Dear colleague,

How does the grain boundary near the drain of your laterally solidified channel respond when you change the voltage across it, the doping, the trapped charge or the temperature? Here are the signs and sizes for a model boundary.

Take a plane boundary at x = 0, perpendicular to the current, between two n-type grains with the same permittivity ε and the same uniform density N of fully ionized donors. It holds N_t trapped electrons per unit area. None of these parameters depends on voltage or temperature. The electrostatics is one-dimensional, with no charge induced by the gate. Layers of width w_s on the source side (x < 0) and w_d on the drain side are fully depleted, and the grains are long enough to be neutral and field-free beyond them.

The drain-side grain is positive by V, the drop across this one boundary. The barrier E_B is the height of the conduction-band edge at the boundary above its level in the neutral source-side grain, and q is the elementary charge.

Gauss's law gives the field qN(x + w_s)/ε in the source-side layer and qN(x − w_d)/ε in the drain-side layer. The jump at x = 0 must equal −qN_t/ε, and integrating the field over each layer gives its band bending:

w_s + w_d = N_t/N,
E_B = q²Nw_s²/(2ε),
E_B + qV = q²Nw_d²/(2ε).

Subtracting the second equation from the third and using the first gives w_d − w_s = 2εV/(qN_t). Hence

w_s = (1 − u)N_t/(2N), with u = V/V_c and V_c = qN_t²/(2εN),

and the barrier is

E_B = E_B0 [1 − qV/(4E_B0)]², with E_B0 = q²N_t²/(8εN) = qV_c/4.   (1)

We take 0 ≤ V ≤ V_c, since w_s cannot be negative.

For the current, let the electrons be nondegenerate, with a constant effective mass m, and in equilibrium at temperature T within each neutral grain. Those with enough energy of motion along x cross without scattering or capture. The opposing Maxwell fluxes meet barriers E_B and E_B + qV, so the net current density has magnitude

J = qN √(kT/(2πm)) exp(−E_B/kT) [1 − exp(−qV/kT)],   (2)

where k is Boltzmann's constant. I use (2) for barriers above 3kT, a condition met in every current ratio below; m cancels in these ratios.

As model parameters I assume ε = 12 ε₀, with ε₀ the vacuum permittivity, N = 10¹⁷ cm⁻³ and N_t = 1.2 × 10¹² cm⁻². They give E_B0 = 271 meV and V_c = 1.09 V. The reference state is T = 300 K and V = 0.2 V, where u = 0.184 and E_B = 181 meV. Each change starts from this state.

First, double the voltage. The total depleted width is fixed, so bias widens the drain-side layer at the expense of the source-side layer, and the barrier falls. Its slope, dE_B/d(qV) = −(1 − u)/2, starts at −1/2 and weakens, so the second voltage step must achieve less than the first. By (1), the first 0.2 V removes 90.8 meV and the second removes 72.4 meV. The barrier is then 108 meV, and the current rises by a factor of 16.4.

Second, raise the doping by half. Thinner layers now balance the trapped charge, and E_B0 falls to 2/3 of its value. V_c falls with it, so the same voltage takes the boundary closer to collapse. At fixed V and N_t the two effects combine to

∂ln E_B/∂ln N = −(1 + u)/(1 − u).

The biased barrier must therefore fall below 2/3 of its reference value. The calculation gives V_c = 0.724 V and E_B = 94.8 meV, a fraction 0.525 of the reference. The current, including its prefactor N, rises by a factor of 41.6.

Third, remove a fifth of the trapped charge. Both E_B0 and V_c scale as N_t², so at fixed V and N

∂ln E_B/∂ln N_t = 2(1 + u)/(1 − u).

The barrier must fall below (4/5)² of its reference value. The calculation gives V_c = 0.695 V and E_B = 88.1 meV, a fraction 0.488. The current rises by a factor of 35.8.

Fourth, warm the channel to 350 K. Equation (1) contains no temperature, so E_B and V_c stay put. With y = qV/kT, equation (2) gives

∂ln J/∂ln T = 1/2 + E_B/kT − y/(exp(y) − 1).

The last fraction is below 1 for y > 0, so with E_B above 3kT the current must rise. The calculated factor is 2.93.

Finally, raise the voltage to V_c. The source-side layer shrinks linearly with V, and the barrier goes as its width squared. At V_c/2 a quarter of E_B0 remains, 67.9 meV. At qV = 4E_B0 the barrier vanishes, and the whole depleted width, 120 nm, lies on the drain side. The rising branch of the parabola beyond V_c would require a negative w_s and describes no barrier.

The barrier E_B from (1) is plotted against V for the reference N = 10¹⁷ cm⁻³ and N_t = 1.2 × 10¹² cm⁻², then with only the doping raised by half, and with only the trapped charge cut by a fifth. Each curve flattens as it falls and is drawn as zero beyond its own V_c, which the two changes bring down from 1.09 V to 0.724 V and 0.695 V, respectively. At the reference voltage of 0.2 V either change roughly halves the barrier but leaves it above the line marking 3kT at 300 K, where I use (2).

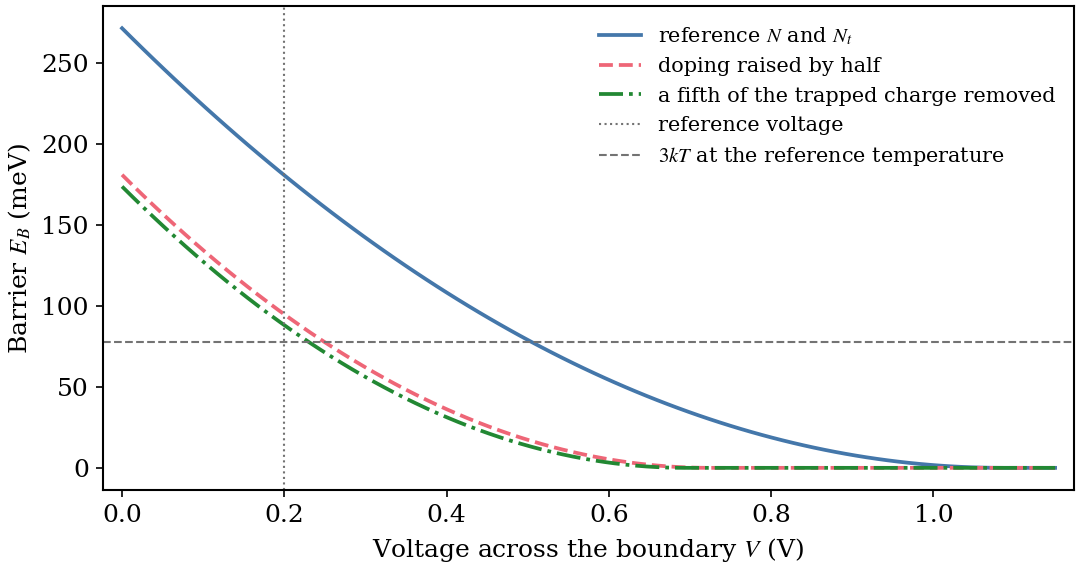

You can test this collapse from below. At fixed V, a plot of ln{J/[√T (1 − exp(−qV/kT))]} against 1/kT has slope −E_B. By (1), √E_B plotted against V is then a straight line with intercepts √E_B0 and V_c. Changing the doping or the trapped charge moves both intercepts but leaves qV_c/E_B0 equal to 4.

With best regards